\section*{How long does a stressed glass plate last when its crack grows slowly in water?}

\textbf{Question.} I have a soda-lime glass carrier plate that supports a thinned silicon wafer while both sit in a water bath. A clamp keeps the plate in tension, at a stress below the one that would break it at once. I want to describe the growth of its surface crack by a power law, $v=AK^n$, with $K=Y\sigma\sqrt a$. How do I get from there to the time at which the plate breaks under constant stress? If I raise the stress at a constant rate in the same water instead, at what stress does it break, and can I use that test to predict the lifetime? Please show every step, because I keep losing factors of $2$ and $n-2$.

\textbf{Answer.} Let $\sigma_i$ be the inert strength, the stress at which the plate breaks if the crack has had no chance to grow slowly. When $(\sigma/\sigma_i)^{n-2}$ is small compared with 1, the lifetime under constant stress $\sigma$ is
\begin{equation}
t_f\simeq B\,\sigma_i^{\,n-2}\sigma^{-n},\qquad
B=\frac{2}{A\,Y^2\,(n-2)\,K_{Ic}^{\,n-2}} .
\label{short}
\end{equation}
Under a constant stress rate $\dot\sigma$ the breaking stress $\sigma_f$ obeys, when $(\sigma_f/\sigma_i)^{n-2}$ is small compared with 1,
\begin{equation}
\sigma_f^{\,n+1}\simeq B\,(n+1)\,\sigma_i^{\,n-2}\,\dot\sigma .
\label{shortramp}
\end{equation}
Both come from a single integral. The derivation below also keeps the terms dropped here, so you can compute what they change.

\subsection*{Premises and conventions}

\begin{enumerate}
\item One crack governs failure. Its depth is $a(t)$, with $a=a_i$ at $t=0$. It feels a uniform tensile stress $\sigma(t)\ge 0$ normal to its plane.
\item The stress intensity factor is $K=Y\sigma\sqrt a$. The number $Y$ stays constant during growth, and any factor $\sqrt\pi$ is contained in $Y$.
\item Temperature and water chemistry are fixed. The crack velocity is $v=da/dt=AK^n$ for all $K$ from zero to the fracture toughness $K_{Ic}$, with constants $A>0$ and $n>2$. There is thus no threshold and no healing.
\item The plate breaks when $K$ first reaches $K_{Ic}$. The same criterion holds in an inert test, where the depth is still $a_i$ at failure. This defines the inert strength through
\begin{equation}
K_{Ic}=Y\sigma_i\sqrt{a_i}.
\label{inert}
\end{equation}
\end{enumerate}

The unit of $A$ depends on $n$. It is therefore convenient to use the velocity that the power law gives at the toughness, $v_c=AK_{Ic}^{\,n}$. Inserting $A=v_c/K_{Ic}^{\,n}$ in the definition of $B$ gives
\begin{equation}
B=\frac{2K_{Ic}^2}{(n-2)\,Y^2\,v_c},
\label{Bvc}
\end{equation}
which has the unit of stress squared times time, whatever the value of $n$.

\subsection*{Step 1: replace the depth by the remaining strength}

Define the remaining strength
\begin{equation}
S(t)=\frac{K_{Ic}}{Y\sqrt{a(t)}} .
\label{S}
\end{equation}
It is the stress that would break the plate at once if it were applied at time $t$. By \eqref{inert} it starts at $S(0)=\sigma_i$, and it falls as the crack deepens. Dividing $K=Y\sigma\sqrt a$ by $K_{Ic}$ gives
\begin{equation}
\frac{K}{K_{Ic}}=\frac{\sigma}{S}.
\label{ratio}
\end{equation}
The failure criterion $K=K_{Ic}$ therefore reads $\sigma=S$: the plate breaks when its remaining strength has come down to the stress it carries.

\subsection*{Step 2: the rate at which strength is lost}

Differentiating \eqref{S} with respect to $a$ gives $dS/da=-S/(2a)$. Solving \eqref{S} for the depth gives $a=K_{Ic}^2/(Y^2S^2)$, so
\begin{equation}
\frac{dS}{da}=-\frac{Y^2S^3}{2K_{Ic}^2}.
\end{equation}
The growth law, with $K$ taken from \eqref{ratio}, is
\begin{equation}
\frac{da}{dt}=A\,K_{Ic}^{\,n}\,\frac{\sigma^n}{S^n}.
\end{equation}
The chain rule multiplies these two expressions:
\begin{equation}
\frac{dS}{dt}=-\frac{A\,Y^2K_{Ic}^{\,n-2}}{2}\;\sigma^n S^{3-n}.
\end{equation}
Now multiply both sides by $(n-2)S^{n-3}$. The left side becomes the derivative of $S^{n-2}$, and all powers of $S$ cancel on the right:
\begin{equation}
\frac{d}{dt}S^{n-2}=-\frac{(n-2)A\,Y^2K_{Ic}^{\,n-2}}{2}\,\sigma^n=-\frac{\sigma^n}{B}.
\label{rate}
\end{equation}
This is where the factors you keep losing arise. The 2 comes from the square root in $K$, and the $n-2$ comes from differentiating $S^{n-2}$.

\subsection*{Step 3: integrate for any continuous stress history}

The right side of \eqref{rate} contains the imposed stress but not the state of the crack. Integration from zero to $t$ gives
\begin{equation}
S(t)^{n-2}=\sigma_i^{\,n-2}-\frac1B\int_0^t\sigma(t')^n\,dt'.
\end{equation}
At the moment of failure $S(t_f)=\sigma(t_f)$. Hence
\begin{equation}
\int_0^{t_f}\sigma(t)^n\,dt=B\left[\sigma_i^{\,n-2}-\sigma(t_f)^{n-2}\right].
\label{master}
\end{equation}
The two loading cases differ in the integral on the left.

\subsection*{Step 4: constant stress}

Let $\sigma$ be constant with $0<\sigma<\sigma_i$. The integral equals $\sigma^n t_f$, and \eqref{master} becomes
\begin{equation}
t_f=\frac{B}{\sigma^2}\left(\frac{\sigma_i}{\sigma}\right)^{n-2}(1-q),\qquad q=\left(\frac{\sigma}{\sigma_i}\right)^{n-2}.
\label{static}
\end{equation}
The prefactor is $B\sigma_i^{\,n-2}\sigma^{-n}$ in another arrangement. Dropping $q$ against 1 gives \eqref{short}. That short form overestimates the lifetime, and the excess is the fraction $q$ of the short-form value. As $\sigma$ approaches $\sigma_i$, $q$ approaches 1 and the lifetime in \eqref{static} goes to zero, as the failure criterion demands.

\subsection*{Step 5: the same lifetime from the crack depth}

You can check the factors without using $S$. Let $v_i=A(Y\sigma\sqrt{a_i})^n$ be the initial velocity under the constant stress. Since $v$ is proportional to $a^{n/2}$, it equals $v_i(a/a_i)^{n/2}$ at depth $a$. The crack becomes critical at the depth $a_c$ for which $Y\sigma\sqrt{a_c}=K_{Ic}$. Comparison with \eqref{inert} gives $a_c=a_i(\sigma_i/\sigma)^2$. Separating variables and setting $x=a/a_i$,
\begin{equation}
t_f=\frac{a_i}{v_i}\int_1^{a_c/a_i}x^{-n/2}\,dx
=\frac{2a_i}{(n-2)\,v_i}\left[1-\left(\frac{a_i}{a_c}\right)^{(n-2)/2}\right].
\label{depth}
\end{equation}
The last term in the bracket is $(\sigma/\sigma_i)^{n-2}=q$. For the prefactor, \eqref{inert} gives $\sigma_i/K_{Ic}=1/(Y\sqrt{a_i})$, so
\begin{equation}
B\,\sigma_i^{\,n-2}\sigma^{-n}=\frac{2}{(n-2)A\,Y^2\sigma^n}\left(\frac{1}{Y\sqrt{a_i}}\right)^{n-2}=\frac{2a_i}{(n-2)\,v_i}.
\end{equation}
Equations \eqref{static} and \eqref{depth} are therefore the same result.

The depth form also shows when the lifetime is spent. Stopping the integral at $a=2a_i$, with $a_c>2a_i$, gives the fraction of the lifetime that passes before the initial depth has doubled:
\begin{equation}
f_2=\frac{1-2^{-(n-2)/2}}{1-q}.
\label{double}
\end{equation}

\subsection*{Step 6: how sensitive is the lifetime?}

Take the logarithm of \eqref{static} and differentiate. Because $q$ is proportional to $\sigma^{n-2}$, its derivative with respect to $\ln\sigma$ is $(n-2)q$. Because $q$ is also proportional to $\sigma_i^{-(n-2)}$, its derivative with respect to $\ln\sigma_i$ is $-(n-2)q$. The results are
\begin{equation}
\frac{\partial\ln t_f}{\partial\ln\sigma}=-n-\frac{(n-2)q}{1-q},\qquad
\frac{\partial\ln t_f}{\partial\ln\sigma_i}=\frac{n-2}{1-q}.
\label{sens}
\end{equation}
For small $q$ a plot of $\ln t_f$ against $\ln\sigma$ has slope $-n$. The second derivative is positive for every $\sigma<\sigma_i$, so a plate with a higher inert strength lasts longer at the same stress.

This monotonic behaviour turns a proof test into a guaranteed lifetime. Suppose the plate has survived a stress $\sigma_p>\sigma$ under inert conditions, so that its crack did not grow. Then $\sigma_i>\sigma_p$, and its lifetime at $\sigma$ exceeds the value of \eqref{static} with $\sigma_p$ in place of $\sigma_i$. To guarantee a wanted lifetime $t_w$, set that value equal to $t_w$ and solve for the proof stress:
\begin{equation}
\sigma_p=\sigma\left(1+\frac{\sigma^2t_w}{B}\right)^{1/(n-2)}.
\label{proof}
\end{equation}

\subsection*{Step 7: constant stress rate}

Now let $\sigma=\dot\sigma t$, with constant $\dot\sigma>0$ and depth $a_i$ at $t=0$. At failure $t_f=\sigma_f/\dot\sigma$. With $dt=d\sigma/\dot\sigma$, the integral in \eqref{master} is
\begin{equation}
\int_0^{t_f}(\dot\sigma t)^n\,dt=\frac1{\dot\sigma}\int_0^{\sigma_f}\sigma^n\,d\sigma=\frac{\sigma_f^{\,n+1}}{(n+1)\,\dot\sigma}.
\end{equation}
Inserting this in \eqref{master} yields
\begin{equation}
\sigma_f^{\,n+1}=B(n+1)\,\dot\sigma\left[\sigma_i^{\,n-2}-\sigma_f^{\,n-2}\right].
\label{ramp}
\end{equation}
As $\sigma_f$ runs from zero to $\sigma_i$, the left side rises from zero and the right side falls to zero. The two sides therefore meet at one stress, and it lies below $\sigma_i$.

Dropping the last term in \eqref{ramp} gives \eqref{shortramp}. Call the solution of that short form $\sigma_*$:
\begin{equation}
\sigma_*=\sigma_i\left[\frac{(n+1)B\dot\sigma}{\sigma_i^3}\right]^{1/(n+1)}.
\label{star}
\end{equation}
Equation \eqref{ramp} then reads $\sigma_f^{\,n+1}=\sigma_*^{\,n+1}[1-(\sigma_f/\sigma_i)^{n-2}]$, so $\sigma_f<\sigma_*$. If $\sigma_*<\sigma_i$, replacing $\sigma_f$ by the larger $\sigma_*$ inside the bracket makes the bracket smaller, which supplies a lower bound:
\begin{equation}
\sigma_*\left[1-\left(\frac{\sigma_*}{\sigma_i}\right)^{n-2}\right]^{1/(n+1)}<\sigma_f<\sigma_* .
\label{bracket}
\end{equation}
By \eqref{star}, $\sigma_*$ grows as $\dot\sigma^{1/(n+1)}$. Where the short form applies, the slope of $\ln\sigma_f$ against $\ln\dot\sigma$ is thus $1/(n+1)$, and ramps at different rates on plates of equal inert strength give you $n$.

\subsection*{Step 8: predict the lifetime from the ramp}

Write \eqref{master} once for a constant stress $\sigma$ and once for the ramp, for plates with the same $B$ and $\sigma_i$. Dividing the two equations removes $B$:
\begin{equation}
t_f(\sigma)=\frac{\sigma_f}{(n+1)\dot\sigma}\left(\frac{\sigma_f}{\sigma}\right)^n\frac{1-(\sigma/\sigma_i)^{n-2}}{1-(\sigma_f/\sigma_i)^{n-2}}.
\label{link}
\end{equation}
For $\sigma=\sigma_f$ the last two factors equal 1. A plate held at the ramp's breaking stress from the start therefore lasts $1/(n+1)$ of the ramp's duration. For $\sigma<\sigma_f$ the last fraction is larger than 1. Leaving it out gives the prediction
\begin{equation}
t_p=\frac{\sigma_f}{(n+1)\dot\sigma}\left(\frac{\sigma_f}{\sigma}\right)^n<t_f(\sigma),
\label{pred}
\end{equation}
which needs neither $\sigma_i$ nor $B$ and errs on the short side. So the answer to your last question is yes, provided that $n$ is known and that the ramp and the hold share the premises above.

\subsection*{Numbers for a model carrier plate in water}

The following parameters are assumed, so the results belong to this model plate and are not data for soda-lime glass. Take $n=$ 16, $Y=$ 2, $K_{Ic}=$ 0.75 MPa\,m$^{1/2}$, $v_c=$ 1 mm/s and $\sigma_i=$ 80 MPa. The clamp holds the plate at $\sigma=$ 20 MPa.

\textbf{Crack and constant $B$.} Equation \eqref{inert} gives the initial depth $a_i=$ 0.0220 mm. The crack becomes critical at $a_c=$ 0.352 mm. Equation \eqref{Bvc} gives $B=$ 20.1 MPa$^2$\,s.

\textbf{Lifetime under the clamp.} The dropped term is $q=$ 3.73 × 10⁻⁹. Equation \eqref{static} gives
\begin{center}
$t_f=$ 1.35 × 10⁷ s, or 156 days.
\end{center}
The initial velocity is $v_i=$ 2.33 × 10⁻¹³ m/s, and by \eqref{double} the fraction $f_2=$ 0.992 of the lifetime passes before the depth has doubled. If the clamp is tightened to 25 MPa from the start, the lifetime is 4.39 days, shorter by a factor of 35.5.

\textbf{Proof stress.} For a guaranteed lifetime of 365 days at the original clamp stress, \eqref{proof} requires $\sigma_p=$ 85.0 MPa. This exceeds the inert strength of the model plate, so the plate would break in that proof test.

\textbf{Ramp in the same water.} At $\dot\sigma=$ 1 MPa/s the short form \eqref{star} gives $\sigma_*=$ 52.033 MPa, and the numerical root of \eqref{ramp} is $\sigma_f=$ 52.025 MPa. Using this $\sigma_f$ in \eqref{pred} predicts a lifetime under the original clamp stress of $t_p=$ 156 days. The prediction falls below $t_f$ by the fraction 0.00242 of $t_f$.

The breaking stress $\sigma_f$ levels off towards the inert strength at high stress rates, while the short form $\sigma_*$ keeps rising and passes $\sigma_i$ at $\dot\sigma=$ 1500 MPa/s. Both are plotted against the stress rate, from \eqref{ramp} and \eqref{star}, with $n=$ 16, $\sigma_i=$ 80 MPa and $B=$ 20.1 MPa$^2$\,s held fixed. At low rates the two curves merge into a straight line of slope $1/(n+1)$, the range in which ramps at different rates give you $n$.

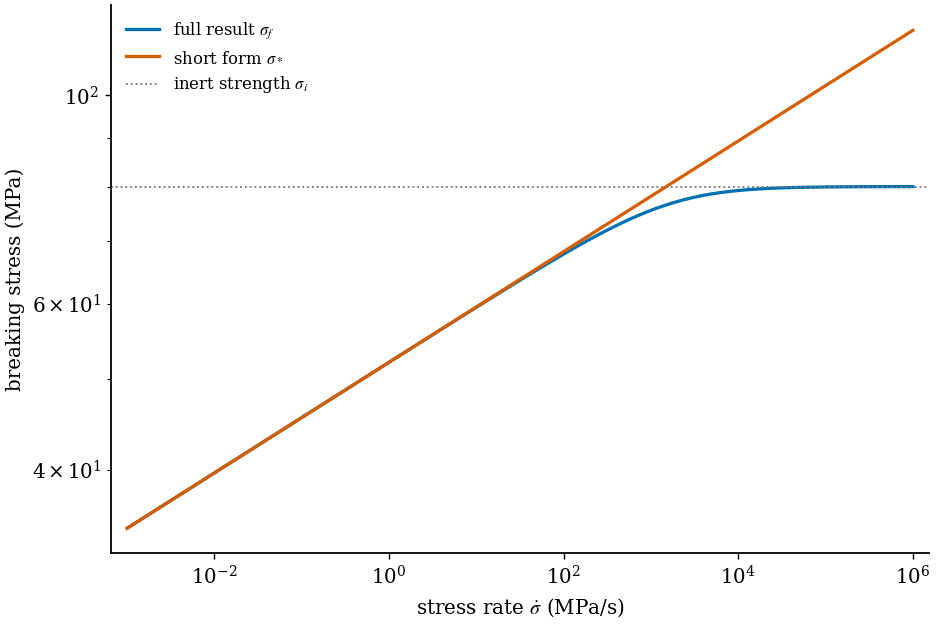

